# Appendix: Cumulant and linked-cluster expansion of the anharmonic free energy

## 1. Premises and conventions

The Hamiltonian is $H=H_0+H'$. The harmonic part is

$$H_0=\sum_s \varepsilon_s\left(a_s^\dagger a_s+\tfrac12\right),\qquad \varepsilon_s=\hbar\omega_s>0 ,$$

with $[a_s,a_{s'}^\dagger]=\delta_{ss'}$. The perturbation $H'$ is a polynomial in the displacement coordinates. These are linear in $a_s$ and $a_s^\dagger$, commute with one another and contain no momenta. Every term of $H'$ carries at least one factor of a bookkeeping parameter $\lambda$, which is set to 1 at the end.

Further conventions are $\beta=1/k_BT$, $Z=\mathrm{Tr}\,e^{-\beta H}$, $F=-k_BT\ln Z$, and the same with index 0 for $H_0$. The trace $Z$ is assumed finite. The harmonic average is $\langle A\rangle_0=\mathrm{Tr}(e^{-\beta H_0}A)/Z_0$. Imaginary time $\tau$ has the dimension of an inverse energy, and $A(\tau)=e^{\tau H_0}Ae^{-\tau H_0}$. Equations between $F-F_0$ and an infinite series are read order by order in $\lambda$, as formal power series; convergence is not assumed.

## 2. The time-ordered exponential

Define $U(\tau)=e^{\tau H_0}e^{-\tau H}$. Differentiation gives

$$\frac{dU}{d\tau}=e^{\tau H_0}(H_0-H)e^{-\tau H}=-H'(\tau)\,U(\tau),\qquad U(0)=1 .$$

Integrating this equation and inserting it repeatedly into itself yields

$$U(\beta)=\sum_{m=0}^\infty(-1)^m\int_{\beta>\tau_1>\dots>\tau_m>0}H'(\tau_1)\cdots H'(\tau_m)\,d\tau_1\cdots d\tau_m .$$

Let $\mathcal T$ order operators with later times to the left. The cube $[0,\beta]^m$ consists of $m!$ ordered regions, which differ by a relabelling of the times and contribute equally under $\mathcal T$. Hence

$$U(\beta)=\sum_{m=0}^\infty\frac{(-1)^m}{m!}\int_0^\beta\! d\tau_1\cdots\int_0^\beta\! d\tau_m\,\mathcal T\,H'(\tau_1)\cdots H'(\tau_m).$$

Because $e^{-\beta H}=e^{-\beta H_0}U(\beta)$, the ratio $Z/Z_0$ equals $\langle U(\beta)\rangle_0$, so that

$$F-F_0=-k_BT\ln\Big\langle\mathcal T\exp\Big(-\int_0^\beta H'(\tau)\,d\tau\Big)\Big\rangle_0. \tag{1}$$

## 3. Wick pairings

Let $A_2,\dots,A_r$ be linear in the $a_s$ and $a_s^\dagger$. Their commutators with $a_s$ are numbers. Moving $a_s$ from the left end of a product to the right end gives

$$\langle a_sA_2\cdots A_r\rangle_0=\sum_{j=2}^r[a_s,A_j]\Big\langle\prod_{i\ne j}A_i\Big\rangle_0+\langle A_2\cdots A_ra_s\rangle_0 ,$$

where the remaining factors keep their order. Cyclicity of the trace and $e^{\beta H_0}a_se^{-\beta H_0}=e^{-\beta\varepsilon_s}a_s$ turn the last term into $e^{-\beta\varepsilon_s}\langle a_sA_2\cdots A_r\rangle_0$. Therefore

$$\langle a_sA_2\cdots A_r\rangle_0=\sum_{j=2}^r\frac{[a_s,A_j]}{1-e^{-\beta\varepsilon_s}}\Big\langle\prod_{i\neq j}A_i\Big\rangle_0 .$$

For $r=2$ this identifies the fraction as $\langle a_sA_j\rangle_0$. The same steps with $e^{+\beta\varepsilon_s}$ apply to $a_s^\dagger$. By linearity, any first factor $A_1$ satisfies

$$\langle A_1\cdots A_r\rangle_0=\sum_{j=2}^r\langle A_1A_j\rangle_0\Big\langle\prod_{i\neq1,j}A_i\Big\rangle_0 .$$

Repetition gives the sum over all complete pairings for even $r$. For odd $r$ a single factor is left, whose average vanishes, so the product averages to zero.

In a time-ordered product the factors of each pair retain their time order. Each pair thus contributes a time-ordered two-point average, called a line. Displacements at equal time commute, so their order within one factor $H'(\tau)$, called a vertex, is immaterial.

## 4. Linked clusters

Let

$$M_m=\int_0^\beta d\tau_1\cdots d\tau_m\,\langle\mathcal T H'(\tau_1)\cdots H'(\tau_m)\rangle_0 ,$$

and let $C_m$ be the part of $M_m$ from pairings whose lines connect all $m$ vertices. A constant term in $H'$ counts as a connected single vertex.

Every pairing divides the $m$ labelled vertices into connected blocks. No line joins different blocks, so the integrand is a product of one factor per block, and the unrestricted time integrals factorise too. Summing over all pairings with a given division yields a product of the $C_k$, with $k$ the block sizes:

$$M_m=\sum_{\text{partitions}}\ \prod_{\text{blocks}}C_{k}. \tag{2}$$

For example, $M_2=C_2+C_1^2$ and $M_3=C_3+3C_1C_2+C_1^3$.

Suppose that $p_k$ blocks have size $k$, with $\sum_kkp_k=m$. There are $m!$ arrangements of the labels. Permuting labels within a block, or exchanging blocks of equal size, changes nothing. The number of partitions is therefore

$$\frac{m!}{\prod_k(k!)^{p_k}\,p_k!}.$$

This $m!$ cancels the $1/m!$ of the exponential series. Since $(-1)^m=\prod_k(-1)^{kp_k}$, and the sum over $m$ removes the constraint on the $p_k$,

$$\frac{Z}{Z_0}=\sum_m\frac{(-1)^m}{m!}M_m=\prod_{k\ge1}\sum_{p_k=0}^\infty\frac1{p_k!}\left[\frac{(-1)^kC_k}{k!}\right]^{p_k}=\exp\sum_{k\ge1}\frac{(-1)^k}{k!}C_k .$$

The logarithm leaves the connected terms:

$$\boxed{F-F_0=-k_BT\sum_{k=1}^\infty\frac{(-1)^k}{k!}\,C_k .}\tag{3}$$

## 5. Proportionality to the number of cells

Take a periodic crystal of $N$ cells with translation-invariant $H_0$ and $H'=\sum_lh_l$. Here $h_l$ is the same polynomial in the coordinates $Q_{al}$ of each cell $l$, with coefficients independent of $N$. A line between cells separated by $\mathbf r$ is $D_{ab}(\mathbf r,\tau)$. Two properties of the lines are assumed:

1. $|D_{ab}(\mathbf r,\tau)|\le d(\mathbf r)$, with $d$ independent of $N$ and $\tau$, and $S=\sum_{\mathbf r}d(\mathbf r)$ finite.
2. At fixed $\mathbf r$ and $\tau$, $D_{ab}$ has a limit as the crystal grows in every direction.

Consider a connected diagram with $k$ vertices and $L$ lines. Translation invariance allows the first vertex to be fixed in one cell, at the price of a factor $N$. Connectedness provides a tree of $k-1$ lines that reaches all vertices. The separations along these lines are independent summation variables and determine all cell positions. The other $L-k+1$ lines are each bounded by $d_{\max}=\max_{\mathbf r}d(\mathbf r)$. Apart from its coupling constants and its number of pairings, the diagram is bounded by

$$N\,\beta^k\,S^{k-1}\,d_{\max}^{\,L-k+1}.$$

The bound on the tree lines also permits the limit to be taken inside the sum, by dominated convergence. Each connected diagram divided by $N$ therefore has a finite limit: it is proportional to $N$ in a large crystal. If cells are independent, lines between different cells vanish, and each $C_k$ equals $N$ times its one-cell value for every $N$.

## 6. The classical series

In classical statistics the momentum integrals of $Z$ and $Z_0$ cancel, because $H'$ contains displacements alone. The configuration integrals give

$$F-F_0=-k_BT\ln\langle e^{-\beta H'}\rangle_0 ,$$

where $\langle\cdots\rangle_0$ is now a Gaussian average. The moments $\langle H'^m\rangle_0$ replace $M_m$. Their cumulants $\langle H'^k\rangle_c$ are defined by relation (2), which fixes them successively from $k=1$ upwards. The counting of Section 4 then gives

$$F-F_0=\langle H'\rangle_0-\frac\beta2\langle H'^2\rangle_c+\frac{\beta^2}{6}\langle H'^3\rangle_c-\cdots. \tag{4}$$

The first cumulants are

$$\langle H'^2\rangle_c=\langle H'^2\rangle_0-\langle H'\rangle_0^2,\qquad
\langle H'^3\rangle_c=\langle H'^3\rangle_0-3\langle H'^2\rangle_0\langle H'\rangle_0+2\langle H'\rangle_0^3 .$$

Gaussian moments obey the pairing rule. The connected pairings satisfy the same relation (2), so they are these cumulants.

## 7. Two modes with the coupling $q_1^2q_2$

Consider a model gate-oxide crystal of $N$ independent cells, each with two vibrational modes. With dimensionless coordinates $q_i=(a_i+a_i^\dagger)/\sqrt2$ and their conjugate momenta $p_i$, one cell has

$$H_0=\sum_{i=1}^2\frac{\varepsilon_i}{2}(p_i^2+q_i^2),\qquad H'=\lambda g\,q_1^2q_2+\lambda^2u\,q_1^4 .$$

Completing the square in the potential energy gives

$$V=\frac{\varepsilon_1}{2}q_1^2+\frac{\varepsilon_2}{2}\Big(q_2+\frac{\lambda g}{\varepsilon_2}q_1^2\Big)^2+\lambda^2w\,q_1^4,\qquad w=u-\frac{g^2}{2\varepsilon_2}. \tag{5}$$

For $w\ge0$ the classical configuration integral is finite. By the Golden–Thompson inequality the quantum partition function is then finite as well.

### Lines and contractions

Let $n_i=1/(e^{\beta\varepsilon_i}-1)$. Since $a_i(\tau)=a_ie^{-\varepsilon_i\tau}$ and $a_i^\dagger(\tau)=a_i^\dagger e^{\varepsilon_i\tau}$, the line for $0\le\tau\le\beta$ is

$$D_i(\tau)=\langle q_i(\tau)q_i(0)\rangle_0=\tfrac12\left[(n_i+1)e^{-\varepsilon_i\tau}+n_ie^{\varepsilon_i\tau}\right]=\frac{\cosh[\varepsilon_i(\beta/2-\tau)]}{2\sinh(\beta\varepsilon_i/2)} .$$

In particular $D_i(\beta-\tau)=D_i(\tau)$ and $D_i(0)=n_i+\frac12$.

At order $\lambda$, $\langle q_1^2q_2\rangle_0=0$, because the number of factors is odd. Order $\lambda^2$ has two sources: one quartic vertex, and two cubic vertices. The quartic vertex has three pairings, so it contributes $3u(n_1+\frac12)^2$.

For the cubic vertices, the two factors $q_2$ must be paired with each other. The four factors $q_1$ have one pairing within the vertices and two between them. All three are connected, since the $q_2$ line joins the vertices:

$$G(\tau)=\langle q_1^2(\tau)q_2(\tau)\,q_1^2(0)q_2(0)\rangle_0=D_2(\tau)\left[D_1(0)^2+2D_1(\tau)^2\right].$$

The time-ordered average depends on $|\tau_1-\tau_2|$, and $G(\beta-\tau)=G(\tau)$. Thus

$$\int_0^\beta G(|\tau_1-\tau_2|)\,d\tau_1=\int_0^{\tau_2}G\,d\tau+\int_0^{\beta-\tau_2}G\,d\tau=\int_0^\beta G\,d\tau .$$

The remaining integral over $\tau_2$ gives $\beta$, which cancels $k_BT$. The two cubic vertices contribute $-\frac{g^2}{2}\int_0^\beta G\,d\tau$ to the free energy per cell.

### The time integrals

From $(n_i+1)e^{-\beta\varepsilon_i}=n_i$ follow

$$(n_i+1)\int_0^\beta e^{-\varepsilon_i\tau}d\tau=n_i\int_0^\beta e^{\varepsilon_i\tau}d\tau=\frac1{\varepsilon_i},\qquad \int_0^\beta D_2\,d\tau=\frac1{\varepsilon_2}.$$

For $J=\int_0^\beta D_2D_1^2\,d\tau$, expand the square:

$$D_1^2=\tfrac14\left[(n_1+1)^2e^{-2\varepsilon_1\tau}+n_1^2e^{2\varepsilon_1\tau}+2n_1(n_1+1)\right].$$

Multiplication by $D_2$ gives a prefactor $\frac18$ and three pairs of exponentials.

- The exponents $\mp(2\varepsilon_1+\varepsilon_2)\tau$ give two equal integrals, each $A/(2\varepsilon_1+\varepsilon_2)$, with $A=(n_1+1)^2(n_2+1)-n_1^2n_2=(2n_1+1)(n_2+1)+n_1^2$.
- The exponents $\mp(2\varepsilon_1-\varepsilon_2)\tau$ give two equal integrals, each $B/(2\varepsilon_1-\varepsilon_2)$, with $B=(n_1+1)^2n_2-n_1^2(n_2+1)=(2n_1+1)n_2-n_1^2$.
- The constant in $D_1^2$ gives $2n_1(n_1+1)$ times $2/\varepsilon_2$.

Hence

$$J=\frac14\left[\frac{A}{2\varepsilon_1+\varepsilon_2}+\frac{B}{2\varepsilon_1-\varepsilon_2}+\frac{2n_1(n_1+1)}{\varepsilon_2}\right]. \tag{6}$$

The second denominator vanishes at the resonance $\varepsilon_2=2\varepsilon_1$, but so does its numerator:

$$B=n_1^2(n_2+1)\left[e^{\beta(2\varepsilon_1-\varepsilon_2)}-1\right].$$

The quotient tends to $\beta n_1^2(n_2+1)$, so $J$ stays finite.

### Result and limits

With $\lambda=1$, the sum of the terms through order $\lambda^2$ is

$$\boxed{\frac{F-F_0}{N}\simeq 3u\left(n_1+\tfrac12\right)^2-\frac{g^2}{2\varepsilon_2}\left(n_1+\tfrac12\right)^2-g^2J .}\tag{7}$$

As $T\to0$, both occupations vanish and the right side becomes

$$\frac{3u}{4}-\frac{g^2}{8\varepsilon_2}-\frac{g^2}{4(2\varepsilon_1+\varepsilon_2)} .$$

This is the shift of the ground-state energy to second order in $\lambda$. The two denominators belong to intermediate states with one quantum in mode 2 and either zero or two quanta in mode 1.

For $\beta\varepsilon_i\to0$, each line loses its time dependence and approaches $k_BT/\varepsilon_i$. Then $J\to(k_BT/\varepsilon_1)^2/\varepsilon_2$, and (7) approaches

$$3\left(u-\frac{g^2}{2\varepsilon_2}\right)\left(\frac{k_BT}{\varepsilon_1}\right)^2=3w\left(\frac{k_BT}{\varepsilon_1}\right)^2. \tag{8}$$

The classical series (4) gives the same value, with $\langle q_1^4\rangle_0=3(k_BT/\varepsilon_1)^2$ and $\langle q_2^2\rangle_0=k_BT/\varepsilon_2$.

Equation (5) provides a check of higher cumulants. At $\lambda=1$, the classical integral over $q_2$ is a shifted Gaussian, leaving the single perturbation $wq_1^4$. Put $W=wk_BT/\varepsilon_1^2$ and $\mu_k=(4k-1)!!$, the moment of order $4k$ of a Gaussian variable with unit variance. Then

$$\frac{F-F_0}{Nk_BT}=\mu_1W-\frac{\mu_2-\mu_1^2}{2}W^2+\frac{\mu_3-3\mu_2\mu_1+2\mu_1^3}{6}W^3-\cdots. \tag{9}$$

## 8. Numerical illustration

The temperature is 300 K. The parameters of the model oxide are assumed: $\varepsilon_1=$ 40 meV, $\varepsilon_2=$ 75 meV, $g=$ 4 meV and $u=$ 0.2 meV. They give $w=$ 0.0933 meV, which is positive, so the potential is stable. The occupations are $n_1=$ 0.270 and $n_2=$ 0.0582, and (6) gives $J=$ 0.00586 meV⁻¹.

| Connected diagram | Contribution per cell (meV) |
|---|---:|
| One quartic vertex | 0.356 |
| Two cubic vertices, $q_1$ paired within each vertex | −0.0633 |
| Two cubic vertices, $q_1$ paired between vertices | −0.0938 |
| Sum, equation (7) | 0.199 |

The classical expression (8) gives 0.117 meV at the same temperature, which is less than the quantum sum.

At what temperatures does the classical expression become a fair substitute for the quantum sum? The plot shows (7) and (8) against temperature, with $\varepsilon_1=$ 40 meV, $\varepsilon_2=$ 75 meV, $g=$ 4 meV and $u=$ 0.2 meV held fixed. On cooling, the quantum sum levels off at the ground-state shift of 0.0975 meV while the classical value falls towards zero; on heating, the gap between them becomes small compared with the shift itself.

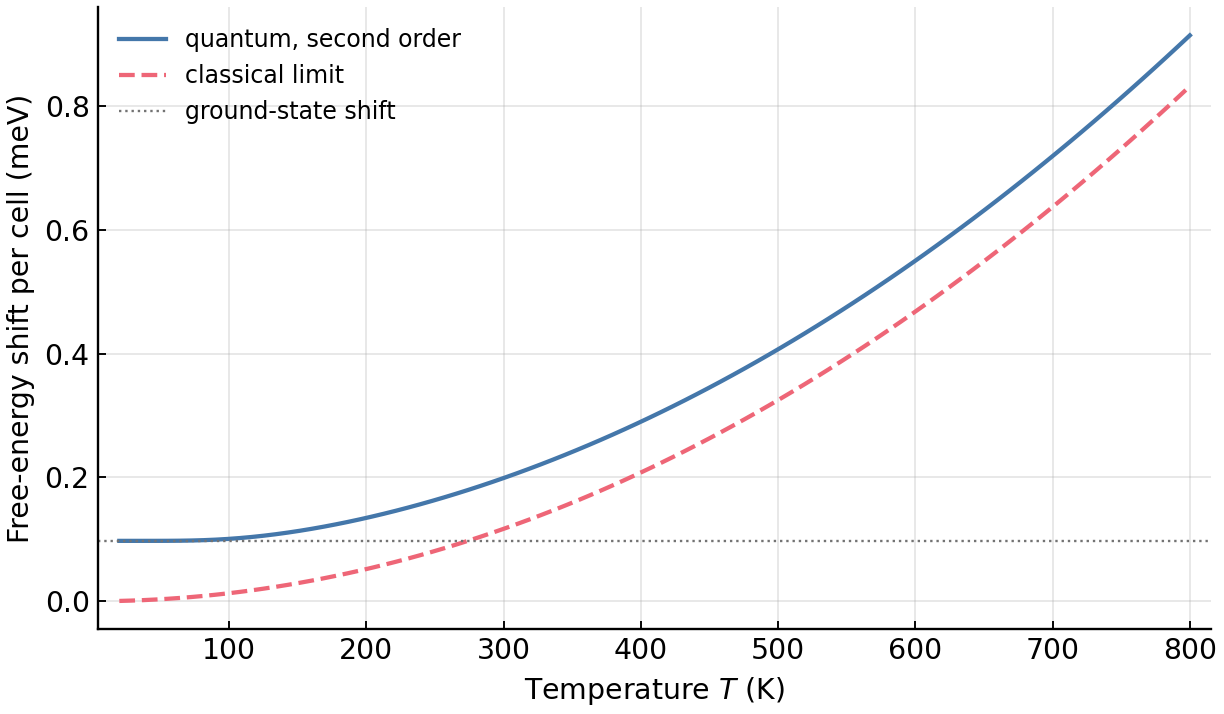

For comparison, the one-cell Hamiltonian is represented as a matrix in the product basis of the sixteen lowest harmonic levels of mode 1 and the eight lowest of mode 2. At $\lambda=1$ the trace of its Boltzmann operator gives $(F-F_0)/N=$ 0.195 meV. This differs from the sum by less than a tenth of the sum. At $\lambda=1/10$ the same calculation, divided by $\lambda^2$, gives 0.1989 meV, against 0.1990 meV from (7). For $N$ independent cells, the second-order free-energy shift of the model is $N$ times 0.199 meV.